# Scale length of a double-gate fin with a physically thick dielectric

Dear colleague,

Two gate dielectrics with equal capacitance per area can let the drain reach different distances into the same fin. The eight problems below derive that distance from Poisson's equation and end with a 7 nm silicon fin.

**Conventions.** The coordinate $y$ runs across the fin, from one gate to the other. Silicon of relative permittivity $\epsilon_s$ fills $|y|<t_s/2$. A dielectric of relative permittivity $\epsilon_{ox}$ and physical thickness $t_{ox}$ lies on each side. The gates are ideal conductors at $y=\pm h$, with $h=t_s/2+t_{ox}$. The coordinate $x$ starts at the drain end of the channel and increases toward the source. Nothing varies along the height of the fin. The symbol $\epsilon(y)$ denotes the permittivity at $y$, equal to $\epsilon_s$ or $\epsilon_{ox}$. Angles are in radians.

## Problem 1. Which equation does the drain-induced potential obey?

Let $\Phi(x,y;V_D)$ be the electrostatic potential at drain voltage $V_D$, with the gate voltages held fixed. Assume that the charge density in the channel region does not depend on $V_D$: the dopant and interface charges are fixed, and mobile charge is left out. Find the equation for
$$\varphi(x,y)=\Phi(x,y;V_D)-\Phi(x,y;0),$$
and find its separated solutions that stay bounded in a channel extending to $x\to\infty$.

**Solution.** Poisson's equation reads $\nabla\cdot(\epsilon\nabla\Phi)=-\rho/\epsilon_0$. Writing it for both drain voltages and subtracting removes $\rho$:
$$\nabla\cdot(\epsilon\nabla\varphi)=0,\qquad \varphi(x,\pm h)=0 .$$
The gate condition is zero because the gate voltages are the same in both terms.

Insert $\varphi=X(x)f(y)$. Since $\epsilon$ depends on $y$ alone, the equation separates into
$$X''=k^2X,\qquad (\epsilon f')'=-k^2\epsilon f,\qquad f(\pm h)=0 .$$
To find the sign of $k^2$, multiply the second equation by $f^*$ and integrate by parts from $-h$ to $h$. The boundary terms vanish, and $\epsilon f'$ is continuous at the interfaces, so
$$\int_{-h}^{h}\epsilon|f'|^2\,dy=k^2\int_{-h}^{h}\epsilon|f|^2\,dy .$$
The left side is positive, because $f'=0$ everywhere together with $f(\pm h)=0$ would give $f=0$. Hence $k^2$ is real and positive, and we may take $k>0$. Of the two solutions $e^{\pm kx}$, boundedness keeps $e^{-kx}$. Define a length $L$ by $k=\pi/L$. Each separated solution is then $f(y)\,e^{-\pi x/L}$.

## Problem 2. Which values of $L$ fit the stack?

The two gates share one voltage and the drain is mirror symmetric about $y=0$, so $\varphi$ is even in $y$. Find the condition on $L$ for even modes.

**Solution.** Within each layer $f''=-k^2f$. The even solution in silicon, and the solution in the dielectric that vanishes at the gates, are
$$f=A\cos(ky)\quad(|y|\le t_s/2),\qquad f=B\sin[k(h-|y|)]\quad(t_s/2\le|y|\le h).$$
Introduce the two phase angles
$$\theta=\frac{k t_s}{2}=\frac{\pi t_s}{2L},\qquad \omega=k t_{ox}=\frac{\pi t_{ox}}{L}.$$
At $y=t_s/2$ the potential is continuous, and so is the normal displacement, since the interface charge does not change with $V_D$:
$$A\cos\theta=B\sin\omega,\qquad \epsilon_sA\sin\theta=\epsilon_{ox}B\cos\omega .$$
This homogeneous system for $A$ and $B$ has a nonzero solution when its determinant vanishes:
$$\epsilon_s\sin\theta\sin\omega=\epsilon_{ox}\cos\theta\cos\omega .$$
Where the cosines differ from zero, division gives
$$\boxed{\tan\frac{\pi t_{ox}}{L}\;\tan\frac{\pi t_s}{2L}=\frac{\epsilon_{ox}}{\epsilon_s}}$$

## Problem 3. Where is the largest solution?

Show that the largest $L$ lies above both $t_s$ and $2t_{ox}$, and that there is one solution in that range.

**Solution.** Let $k_m$ be the smaller of $\pi/t_s$ and $\pi/(2t_{ox})$. For $0<k<k_m$ both phase angles lie between $0$ and $\pi/2$. Both tangents are then positive and increase with $k$, so their product increases strictly. It starts from $0$ at $k\to0$ and diverges at $k\to k_m$. It therefore takes the value $\epsilon_{ox}/\epsilon_s$ once.

At $k=k_m$ itself, at least one cosine is zero while both sines are positive. The determinant condition fails there. All other even modes consequently have $k>k_m$, which means a smaller $L$. The root below $k_m$ gives the largest $L$, and $k<k_m$ translates into
$$L>t_s,\qquad L>2t_{ox}.$$
The second inequality already contains the effect of physical thickness: no choice of permittivity brings $L$ below twice the thickness of one dielectric layer.

From here on, $L$ without an index means this largest solution, and $k_1=\pi/L$.

## Problem 4. Does this mode control the decay?

Let $g(y)=\varphi(0,y)$ be the drain-induced potential on the plane $x=0$. Take it as even, square integrable, nonnegative and not zero everywhere. Show that far from the drain $\varphi$ decays as $e^{-\pi x/L}$ with a nonzero amplitude.

**Solution.** Take two even modes $f_m$ and $f_n$ with different $k$. Multiply the equation for $f_m$ by $f_n$, the equation for $f_n$ by $f_m$, subtract and integrate. The derivative terms cancel by parts, leaving
$$(k_m^2-k_n^2)\int_{-h}^{h}\epsilon f_mf_n\,dy=0 .$$
The modes are thus orthogonal with weight $\epsilon$. The transverse equation is a regular Sturm–Liouville problem on a finite interval with positive, piecewise constant $\epsilon$. Its even eigenfunctions are therefore complete for even, square-integrable functions, and
$$\varphi=\sum_{n\ge1}a_nf_n(y)e^{-k_nx},\qquad a_n=\frac{\int\epsilon g f_n\,dy}{N_n},\qquad N_n=\int\epsilon f_n^2\,dy .$$
For the first mode set $A=1$. Problem 3 gives $0<\theta,\omega<\pi/2$, so $\cos(k_1y)>0$ throughout the silicon. In the dielectric, $B=\cos\theta/\sin\omega>0$ and the sine is positive up to the gate. Hence $f_1>0$ between the gates, and $a_1>0$.

The remainder $r=\varphi-a_1f_1e^{-k_1x}$ obeys
$$\int\epsilon r^2\,dy=\sum_{n\ge2}a_n^2N_ne^{-2k_nx}\le e^{-2k_2x}\int\epsilon g^2\,dy .$$
Since $k_2>k_1$, the product $e^{k_1x}\varphi$ tends to $a_1f_1$ in this weighted norm. The drain-induced potential therefore decays as $e^{-\pi x/L}$. The distance over which it falls by a factor $e$ is $L/\pi$, while $L$ is the scale length.

## Problem 5. How does $L$ compare with the distance between the gates?

Compare $L$ with $t_s+2t_{ox}$ for the three orderings of $\epsilon_{ox}$ and $\epsilon_s$. Then find how $L$ responds to $t_{ox}$ at fixed $\epsilon_{ox}$, and to $\epsilon_{ox}$ at fixed $t_{ox}$.

**Solution.** The addition theorem and the boxed condition give
$$\cos(\theta+\omega)=\cos\theta\cos\omega\,(1-\tan\theta\tan\omega)=\cos\theta\cos\omega\left(1-\frac{\epsilon_{ox}}{\epsilon_s}\right).$$
The prefactor $\cos\theta\cos\omega$ is positive for the largest solution, and
$$\theta+\omega=\frac{\pi(t_s+2t_{ox})}{2L}$$
lies between $0$ and $\pi$. The sign of the cosine thus tells whether the sum is below or above $\pi/2$:

- $\epsilon_{ox}<\epsilon_s$ gives $L>t_s+2t_{ox}$;
- $\epsilon_{ox}=\epsilon_s$ gives $L=t_s+2t_{ox}$;
- $\epsilon_{ox}>\epsilon_s$ gives $L<t_s+2t_{ox}$.

For the second question, hold $k$ fixed and raise $t_{ox}$. The product of tangents rises, so the root moves to smaller $k$: a thicker layer of the same material lengthens $L$. Raising $\epsilon_{ox}$ raises the right side of the condition instead, so the root moves to larger $k$: a higher permittivity at the same thickness shortens $L$.

## Problem 6. What happens at fixed capacitance?

A layer of higher permittivity can be made thicker in proportion, which keeps $c=\epsilon_{ox}/t_{ox}$ fixed. The capacitance per area of one dielectric layer is $\epsilon_0c$. The two trends of Problem 5 now compete. Which one wins?

**Solution.** Write the condition as $\epsilon_s\tan\theta=\epsilon_{ox}\cot\omega$ and multiply by $k$. With $\epsilon_{ox}k=c\,\omega$,
$$\epsilon_sk\tan\frac{kt_s}{2}=c\,\omega\cot\omega,\qquad \omega=kt_{ox}.$$
The thickness now enters through $\omega\cot\omega$ alone. Its derivative is
$$\frac{d}{d\omega}(\omega\cot\omega)=\frac{\sin2\omega-2\omega}{2\sin^2\omega}<0\qquad(0<\omega<\pi/2),$$
because $\sin z<z$ for positive $z$.

Compare two layers of equal $c$ with thicknesses $t_a<t_b$ and roots $k_a$, $k_b$. There are two cases.

1. If $k_at_b\ge\pi/2$, then $k_b<\pi/(2t_b)\le k_a$ by Problem 3.
2. If $k_at_b<\pi/2$, evaluate the condition of layer $b$ at $k=k_a$. Its right side is smaller than that of layer $a$, so its left side exceeds its right side. The left side increases with $k$ and the right side decreases, so equality occurs at $k_b<k_a$.

In both cases the thicker layer has the larger $L$. Thickness wins over permittivity.

In the limit $t_{ox}\to0$ at fixed $c$, $\omega\cot\omega\to1$ and the scale length approaches $L_0=\pi/k_0$, where $k_0$ is the root in $0<k<\pi/t_s$ of
$$\epsilon_sk_0\tan\frac{k_0t_s}{2}=c .$$
This $L_0$ depends on the dielectric through its capacitance alone, and it is a lower bound for all layers with that capacitance. There is no matching upper bound, since $L>2t_{ox}$ grows without limit as the layer thickens.

A useful inversion follows from the boxed condition. If a scale length $L>t_s$ is prescribed, a dielectric of permittivity $\epsilon_h$ reaches it at the thickness
$$t_*=\frac{L}{\pi}\arctan\left[\frac{\epsilon_h}{\epsilon_s\tan(\pi t_s/2L)}\right].$$
By the first trend of Problem 5, this material gives a shorter scale length than the prescribed one when its layer is thinner than $t_*$.

## Problem 7. How long must the channel be?

Let the channel have finite length $L_g$, and let the source hold $\varphi=0$ on the plane $x=L_g$. Find the length at which the lowest mode, halfway along the channel, has dropped to a fraction $p<1/2$ of its value at the drain end.

**Solution.** The longitudinal equation $X''=k_1^2X$ with $X(0)=1$ and $X(L_g)=0$ has the solution
$$X(x)=\frac{\sinh[k_1(L_g-x)]}{\sinh(k_1L_g)} .$$
At the midpoint, $\sinh(k_1L_g)=2\sinh(k_1L_g/2)\cosh(k_1L_g/2)$ gives
$$X(L_g/2)=\frac{1}{2\cosh(k_1L_g/2)} .$$
Setting this equal to $p$ and using $k_1=\pi/L$,
$$L_g=\frac{2L}{\pi}\,\operatorname{arcosh}\frac{1}{2p}.$$
At a fixed target $p$, the required channel length is proportional to $L$. A given percentage increase of the scale length costs the same percentage of channel length.

## Problem 8. Apply the result to the fin

A silicon fin of thickness 7 nm carries an oxide of thickness 1 nm on each side wall, with a common gate voltage on both sides. For silicon use the static dielectric constant 11.7 at 300 K (compiled value, Ioffe Institute), assigned to the whole fin. The SiO$_2$ is represented by a model oxide with an assumed relative permittivity of 3.9. A second model dielectric has an assumed relative permittivity of 20.

(a) Find the scale length with the oxide. (b) Replace the oxide by the second dielectric at equal capacitance. (c) Find the thickness at which the second dielectric matches the oxide in scale length. (d) Find the channel lengths for $p=$ 0.05.

**Solution.** (a) The right side of the boxed condition is $\epsilon_{ox}/\epsilon_s=$ 0.333. By Problem 3 the root is to be sought at $L>t_s$, and Problem 5 raises this bound to the gate distance of 9 nm, because $\epsilon_{ox}<\epsilon_s$. Solving numerically gives
$$L=\text{the root with}\quad \omega=\pi t_{ox}/L,\quad \theta=\pi t_s/(2L),$$
with the values $L=$ 12.19 nm, $\omega=$ 0.2577 and $\theta=$ 0.9018. The tangents are 0.2635 and 1.265, and their product is 0.333, as required. The drain-induced potential falls by a factor $e$ over $L/\pi=$ 3.88 nm.

(b) Equal capacitance requires the thickness $t_{ox}\,\epsilon_h/\epsilon_{ox}=$ 5.13 nm. The same equation, with the new permittivity and thickness, gives $L=$ 14.89 nm. This is 22.2 percent longer than with the oxide. The thin-layer limit of Problem 6 for this capacitance is $L_0=$ 12.10 nm, below both values.

For comparison, let the second dielectric have the physical thickness of the oxide. The scale length then drops to 8.209 nm. The three stacks side by side:

| Stack | Relative permittivity | Thickness per side (nm) | Scale length $L$ (nm) |
|---|---|---|---|
| Model oxide | 3.9 | 1 | 12.19 |
| Second dielectric, equal capacitance | 20 | 5.13 | 14.89 |
| Second dielectric, equal thickness | 20 | 1 | 8.209 |

(c) Inserting the oxide's scale length into the formula for $t_*$ gives $t_*=$ 3.62 nm. A layer of the second dielectric below this thickness improves on the oxide in scale length. The equal-capacitance layer of part (b) is thicker than $t_*$, which is why it does worse. At $t_*$ the capacitance per area of the dielectric layer is 1.42 times that of the oxide.

The scale length with the second dielectric, plotted against its thickness per side, is compared here with that of the 1 nm oxide, the horizontal line. The fin thickness of 7 nm and the relative permittivities of 11.7 for silicon and 20 for the second dielectric are held fixed. The curve crosses the oxide's value at $t_*$, and between the two vertical lines the second dielectric has the larger capacitance and yet the longer scale length.

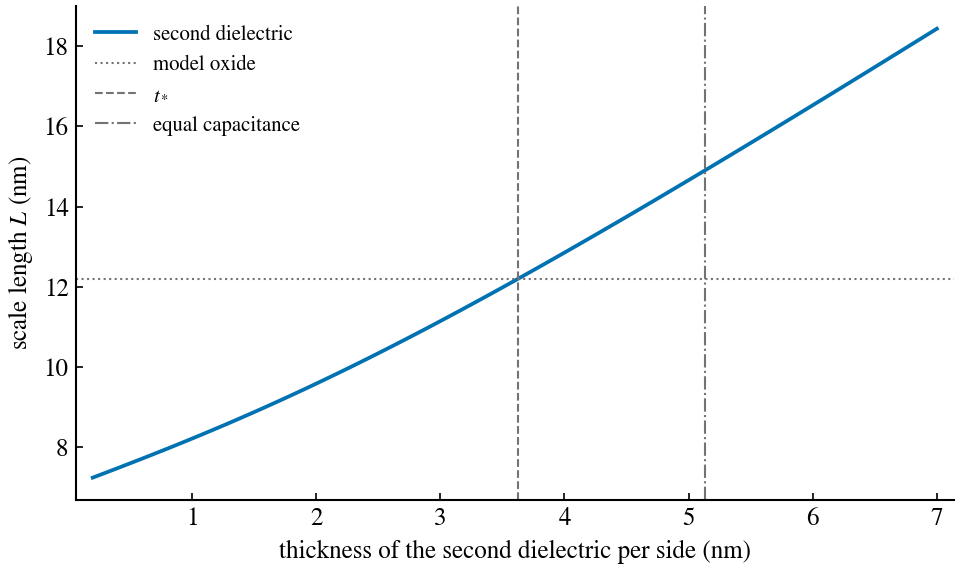

(d) Problem 7 gives $L_g=$ 23.2 nm for the oxide and $L_g=$ 28.4 nm for the equal-capacitance layer. The second dielectric thus costs 5.15 nm of channel length at the same gate capacitance of the dielectric and the same target. These lengths belong to the model stacks with the assumed permittivities. For a stack that meets the conventions above, with a single uniform dielectric of the same thickness on both sides, the boxed condition gives $L$ from the two physical thicknesses and the two permittivities; the ratio $\epsilon_{ox}/t_{ox}$ by itself does not determine $L$.